**Field enhancement allowed at a sharply curved junction edge**

A reverse-biased p⁺n junction reaches avalanche breakdown when the ionisation integral along a field line equals one. At a sharply curved edge the field falls off within a distance of the order of the edge radius, so the peak field at breakdown differs from that of a flat junction in the same drift layer. For an ionisation coefficient α = A Eⁿ with n > 1, the ratio of the two peak fields is derived here in the limit of small edge radius.

**Premises and conventions**

1. The p side is so heavily doped that the depletion layer lies in the n-type drift region. This region has uniform donor density N and scalar permittivity ε, and is thicker than either depletion layer considered below. Mobile and interface charges are left out of the electrostatics.

2. The edge is a sector of a circular cylinder of radius r, with the p⁺ region inside and the drift region outside. The side faces of the sector are flux surfaces, so the field is radial. The distance from the cylinder axis is ρ.

3. E denotes the magnitude of the field. Electrons and holes have the same local ionisation coefficient α = A Eⁿ, independent of field direction. Recombination and thermal generation inside the depletion layer are left out.

4. W is the depletion width of the flat junction at its own breakdown. E_planar and E_cyl are the peak fields, located at the metallurgical junction, when the flat and the cylindrical junction respectively break down.

**The breakdown condition**

Let z be the distance from the junction along a field line, z = 0 at the junction and z = d at the depletion edge. Under reverse bias electrons drift towards larger z and holes towards smaller z. Let I_e(z) and I_h(z) be the magnitudes of the electron and hole currents through the complete cross-section at z. In steady state their sum I does not depend on z. Each carrier creates α pairs per unit path, hence

dI_e/dz = α(I_e + I_h) = αI.

Integration from 0 to d gives I_e(d) − I_e(0) = IΦ, with Φ = ∫₀ᵈ α dz. Inserting I_e(d) = I − I_h(d) gives

I(1 − Φ) = I_e(0) + I_h(d).

The right side is the current of carriers injected at the two boundaries. For a fixed, positive injected current, I diverges as Φ rises to one. Breakdown is therefore the condition

Φ = 1.  (1)

Since I is the current through the whole cross-section, condition (1) holds for the flat junction and for the cylindrical sector alike.

**The flat junction**

With x measured from the junction, Gauss's law reads dE/dx = −qN/ε, where q is the elementary charge. The field vanishes at x = W, so at breakdown

E(x) = E_planar(1 − x/W), E_planar = qNW/ε.  (2)

The substitution t = 1 − x/W turns the ionisation integral into

Φ = A E_planarⁿ W ∫₀¹ tⁿ dt = A E_planarⁿ W/(n + 1).

Condition (1) then gives

E_planarⁿ = (n + 1)/(A W).  (3)

**The cylindrical edge**

Gauss's law in cylindrical geometry reads

(1/ρ) d(ρE)/dρ = −qN/ε.

Let the depletion layer end at ρ = R, where E = 0. Integration from ρ to R gives

E(ρ) = qN(R² − ρ²)/(2ερ).  (4)

At fixed ρ this field increases with R, and so does the length of the integration path. The ionisation integral thus rises continuously from zero at R = r and grows without bound, so exactly one value of R satisfies condition (1). From here on R denotes that value.

Define u = ρ/r and s = R/r. Dividing (4) by its value at ρ = r gives

E(ρ)/E_cyl = (1/u)[1 − (u² − 1)/(s² − 1)].  (5)

The factor 1/u is the field of a charged cylinder without space charge around it. The bracket contains the effect of the donors. With dρ = r du, condition (1) becomes

A E_cylⁿ r J(s) = 1,

J(s) = ∫₁ˢ u⁻ⁿ [1 − (u² − 1)/(s² − 1)]ⁿ du.  (6)

Now let λ = W/r and g = E_cyl/E_planar. Dividing E_cylⁿ from (6) by E_planarⁿ from (3) gives

gⁿ = λ/[(n + 1)J(s)].  (7)

A second relation follows from the fields at the two junctions. Equation (4) at ρ = r, divided by E_planar from (2), gives g = (R² − r²)/(2rW), or

s² = 1 + 2λg.  (8)

Equations (7) and (8) determine g for any λ under the stated premises.

**The limit of small radius**

For 1 < u < s the bracket in (6) lies between zero and one. Therefore

J(s) < ∫₁^∞ u⁻ⁿ du = 1/(n − 1),

where the integral converges because n > 1. Insertion in (7) gives a lower bound for every λ:

g > g₀, g₀ = [(n − 1)λ/(n + 1)]^(1/n).  (9)

As λ → ∞, g₀ grows without bound. By (9) g does so too, and by (8) so does s. At each fixed u the bracket in (6) then tends to one. Its integrand, set to zero for u > s, stays below the integrable function u⁻ⁿ. The dominated convergence theorem gives

J(s) → 1/(n − 1).

From (7) and (9), g/g₀ = [(n − 1)J(s)]^(−1/n), which tends to one. For r ≪ W the leading result is therefore

**E_cyl/E_planar = [(n − 1)W/((n + 1)r)]^(1/n).**  (10)

The coefficient A and the permittivity cancel from this ratio. The factor n + 1 comes from the linear field profile of the flat junction, and the factor n − 1 from the 1/ρ profile at the edge.

**The voltage at the edge**

A larger allowed peak field does not imply a larger breakdown voltage. Let V be the total potential drop across the depletion layer, including the built-in potential. For the flat junction (2) gives

V_planar = E_planar W/2 = qNW²/(2ε).

For the edge, integration of (4) from r to R gives

V_cyl = (qN/2ε)[R² ln(R/r) − (R² − r²)/2].

The ratio is

V_cyl/V_planar = [s² ln s − (s² − 1)/2]/λ².  (11)

With s² from (8) and g/g₀ → 1, its leading form for large λ is (g₀/λ)[ln(2λg₀) − 1]. Since g₀ is proportional to λ^(1/n) and n > 1, this tends to zero. In the limit of a sharp edge the allowed peak field grows without bound, while the voltage at which the edge breaks down becomes a vanishing fraction of the planar value.

**Numerical illustration: a GaN trench corner**

Consider a model p⁺n junction in GaN that follows a trench corner of radius r = 0.1 µm, with the p⁺ region on the inner side of the curve. The planar breakdown width is W = 5 µm, so λ = 50. The ionisation exponent is assumed to be n = 7. Equation (10) gives

E_cyl/E_planar = [(n − 1)λ/(n + 1)]^(1/n) = 1.678.

To obtain fields as well as their ratio, write A = α₀/E₀ⁿ, with assumed values α₀ = 10⁴ cm⁻¹ and E₀ = 3 × 10⁶ V/cm. Equation (3) becomes

E_planar = E₀[(n + 1)/(α₀W)]^(1/n) = 3.21 × 10⁶ V/cm,

and (10) then gives E_cyl = 5.38 × 10⁶ V/cm.

The donor density consistent with this planar field follows from (2). Let the normal of the flat junction lie along the c axis. With the static dielectric constant 10.4 parallel to c at 300 K (compiled value, Ioffe Institute), used as the scalar permittivity of the whole model,

N = εE_planar/(qW) = 3.69 × 10¹⁶ cm⁻³.

The finite radius can be taken into account by solving (7) and (8) together for this λ. The solution is g = 1.683, which exceeds the leading result by 0.29 %, in the direction required by (9). The depletion layer at the corner then extends R − r = 1.20 µm into the drift region, less than W.

Inserting the same solution in (11) gives V_cyl/V_planar = 0.140. In this model the corner tolerates a peak field 1.678 times the planar one according to (10), yet it breaks down at 14.0 % of the planar voltage.

The plot below shows the peak-field and voltage ratios against the edge radius r, with W = 5 µm and n = 7 held fixed. As r decreases, the allowed peak field rises above the planar one while the breakdown voltage falls ever further below the planar value. The leading result (10) lies below the full solution of (7) and (8) and merges with it for r ≪ W.

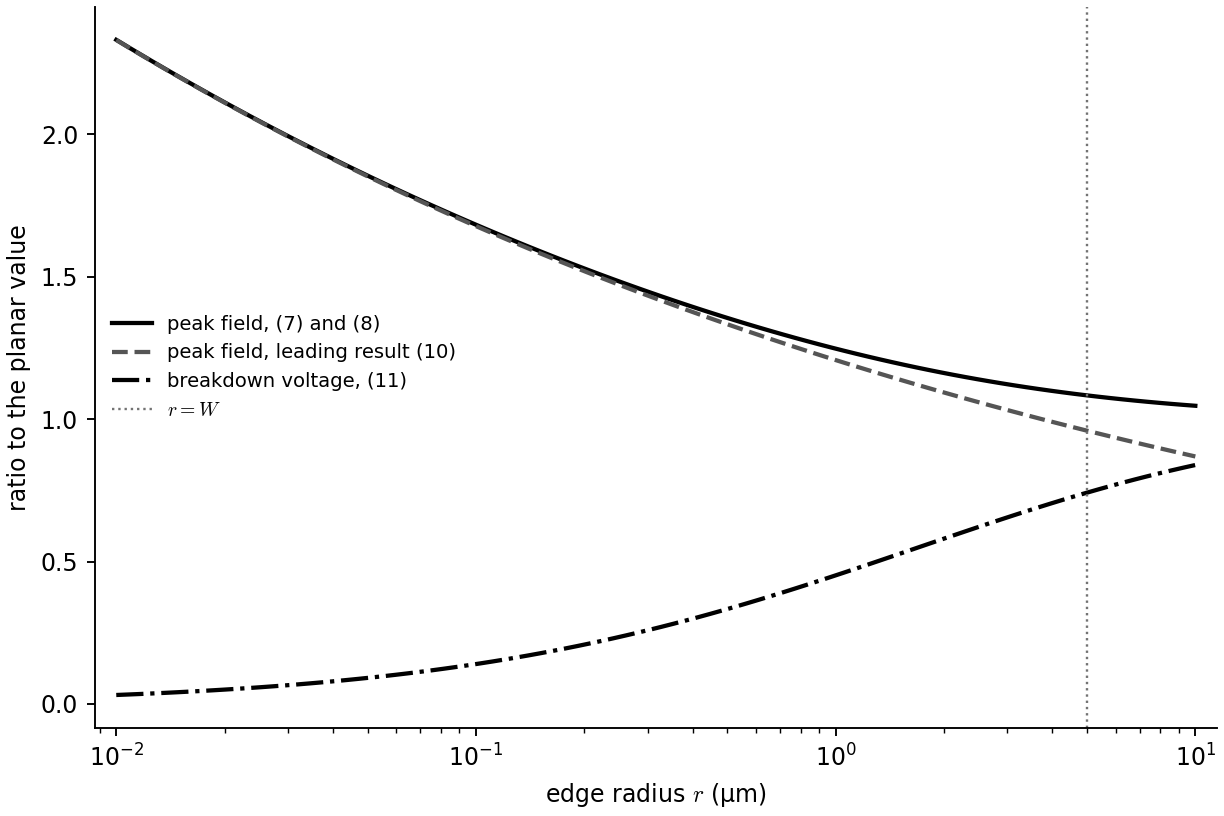

